# Tuning curve of a paraelectric thin-film capacitor

## Statement

A uniform film of thickness $d$ lies between ideal plane electrodes of area $A$. There are no free charges in the film, no interface layers and no fringing fields, so a bias $V$ sets the field $E=V/d$. In SI units the displacement is $D=\varepsilon_0\varepsilon_bE+P$, where $\varepsilon_b$ is a constant relative background permittivity. The polarization $P$ follows the field without delay and obeys

$$E=aP+bP^3,\qquad a,b>0. \tag{1}$$

The small-signal capacitance $C=A\,\mathrm dD/\mathrm dV$ is then $C_b+C_P(V)$, with $C_b=\varepsilon_0\varepsilon_bA/d$ and

$$C_P(V)=\frac{C_0}{2\cosh\left[\frac{2}{3}\operatorname{arcsinh}\left(2\frac{V}{V_h}\right)\right]-1}, \tag{2}$$

$$C_0=C_P(0)=\frac{A}{ad},\qquad V_h=\frac{4d}{3}\sqrt{\frac{a^3}{3b}}. \tag{3}$$

Here $V_h$ is the bias at which $C_P$ has halved. If $r=C_b/C_0<1$, the total capacitance halves at

$$V_{1/2}=V_h\,\frac{(1-r/2)\sqrt{1+r}}{(1-r)^{3/2}}. \tag{4}$$

In the limit $r\to0$, Eq. (2) describes the whole capacitance and $V_{1/2}=V_h$.

## One-mode model and its solution

Give every unit cell, of volume $v$, the same classical polar displacement $u$ with effective charge $q>0$, so that $P=qu/v$. At fixed temperature and field, take the free energy per cell to be

$$f(u)=\tfrac12ku^2+\tfrac14gu^4-qEu,\qquad k,g>0.$$

The coefficients $k$ and $g$ belong to the chosen temperature. The zero-field energy is taken to be even in $u$, which makes the quartic term the lowest anharmonic one.

Equilibrium requires

$$ku+gu^3=qV/d. \tag{5}$$

The left side rises monotonically through all real values, so each bias has one equilibrium and there is no hysteresis. Differentiating Eq. (5) gives $\mathrm du/\mathrm dV=q/[d(k+3gu^2)]$, and hence

$$C_P=\frac{Aq}{v}\frac{\mathrm du}{\mathrm dV}=\frac{Aq^2}{vd\,(k+3gu^2)}. \tag{6}$$

The bias lowers the capacitance by raising the stiffness $k+3gu^2$. This stiffness has doubled at $u_h=\sqrt{k/(3g)}$, so Eqs. (5) and (6) give

$$C_0=\frac{Aq^2}{kvd},\qquad V_h=\frac{4ku_hd}{3q}. \tag{7}$$

With $p=u/u_h$, the same two equations become

$$p^3+3p=\frac{4V}{V_h},\qquad \frac{C_P}{C_0}=\frac1{1+p^2}. \tag{8}$$

Put $p=2\sinh\theta$. The identity $\sinh3\theta=4\sinh^3\theta+3\sinh\theta$ turns the cubic into $\sinh3\theta=2\frac{V}{V_h}$, whose solution gives

$$u=2u_h\sinh\left[\frac{1}{3}\operatorname{arcsinh}\left(2\frac{V}{V_h}\right)\right].$$

Finally, $1+p^2=1+4\sinh^2\theta=2\cosh2\theta-1$, which is the denominator of Eq. (2).

## Comparison with the general statement

Substituting $u=vP/q$ in Eq. (5) yields Eq. (1) with

$$a=\frac{kv}{q^2},\qquad b=\frac{gv^3}{q^4}.$$

These coefficients turn Eq. (3) into Eq. (7). Conversely, at fixed $q$ and $v$, any pair $a,b>0$ is produced by some $k,g>0$. The one-mode solution therefore proves Eqs. (2) and (3) for every film that meets the stated premises.

For a tuning ratio $n=C_0/C_P$, Eq. (8) gives $|p|=\sqrt{n-1}$ and the required bias

$$\frac{|V|}{V_h}=\frac{(n+2)\sqrt{n-1}}{4}. \tag{9}$$

Ratios of 2, 5 and 10 thus need biases of 1, 3.50 and 9 times $V_h$. Equation (8) also gives the limiting forms

$$\frac{C_P}{C_0}\simeq1-\left(\frac{4}{3}\,\frac{V}{V_h}\right)^2\quad(|V|\ll V_h),\qquad \frac{C_P}{C_0}\simeq\left(\frac{V_h}{4|V|}\right)^{2/3}\quad(|V|\gg V_h).$$

The total capacitance has halved when $C_b+C_0/n=(C_b+C_0)/2$, that is, at $n=2/(1-r)$. Inserting this in Eq. (9) proves Eq. (4).

## Model of a SrTiO₃ film at 77 K

Take $d$ = 300 nm and $A$ = 400 µm². The cell is a cube with the compiled room-temperature lattice constant of bulk SrTiO₃, 3.905 Å (Zhang 2017). For $\varepsilon_b$ take the compiled high-frequency dielectric constant, 5.2 (Pishtshev 2010, temperature not stated). Both values are assumed to carry over to the cold film.

The mode parameters at 77 K are assumed: $q$ = 8 elementary charges, $k$ = 0.2 eV/Å² and $g$ = 80 eV/Å⁴. The following results are therefore those of the model.

- The coefficients are $a$ = 1.16 × 10⁸ V m/C and $b$ = 1.00 × 10¹⁰ V m⁵/C³.
- The zero-bias relative permittivity is $\varepsilon_b+1/(\varepsilon_0a)$ = 978.
- The capacitances are $C_0$ = 11.48 pF and $C_b$ = 0.0614 pF.
- The mode capacitance halves at $V_h$ = 2.89 V, where $u_h$ = 2.89 pm.

In the table, $u$ is the numerical root of Eq. (5). The third column follows from that root, and the fourth, which agrees with it, from the general formula.

| $V$ (V) | $u$ (pm) | $C_P$, Eq. (6) (pF) | $C_P$, Eq. (2) (pF) | Total $C$ (pF) |
|---|---|---|---|---|
| 0 | 0 | 11.48 | 11.48 | 11.54 |
| 1 | 1.25 | 9.657 | 9.657 | 9.718 |
| 3 | 2.96 | 5.594 | 5.594 | 5.655 |
| 10 | 5.75 | 2.314 | 2.314 | 2.375 |

The background ratio is $r$ = 0.00535. By Eq. (4) the total capacitance halves at 2.91 V, which is 0.81 % above $V_h$.

At fixed $b$ and geometry, Eq. (3) gives $V_h\propto C_0^{-3/2}$, so a softer mode tunes at a lower bias. If $b$ and $\varepsilon_b$ are kept and $a$ is reset to reproduce the compiled room-temperature static dielectric constant of bulk SrTiO₃, 310 (Hong 2013), the model gives $V_h$ = 16.4 V. This is 5.70 times its value with the parameters assumed for 77 K.

At high bias the tuning curves $C_P(V)$ for the two values of $a$, plotted at the same $b$, $d$ and $A$, approach a single line proportional to $V^{-2/3}$, because the product $C_0V_h^{2/3}$ does not depend on $a$. At low bias they level off at 11.5 pF for the cold film and 3.60 pF for the room-temperature $a$, and each has fallen to half of that value at its marked $V_h$. The points are the tabulated results of Eq. (6) for the cold film.

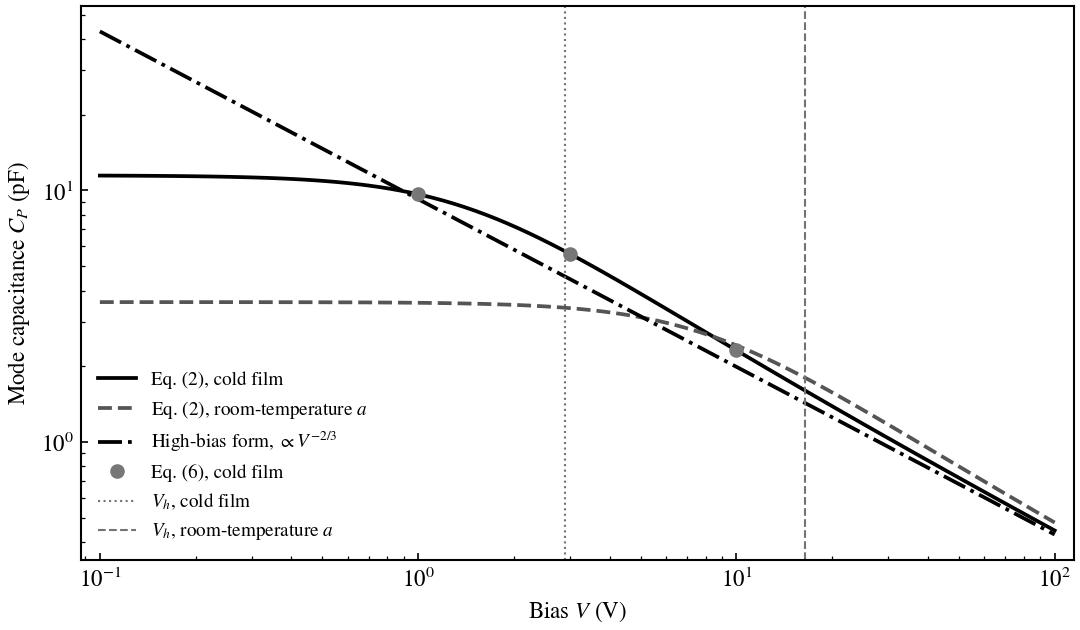

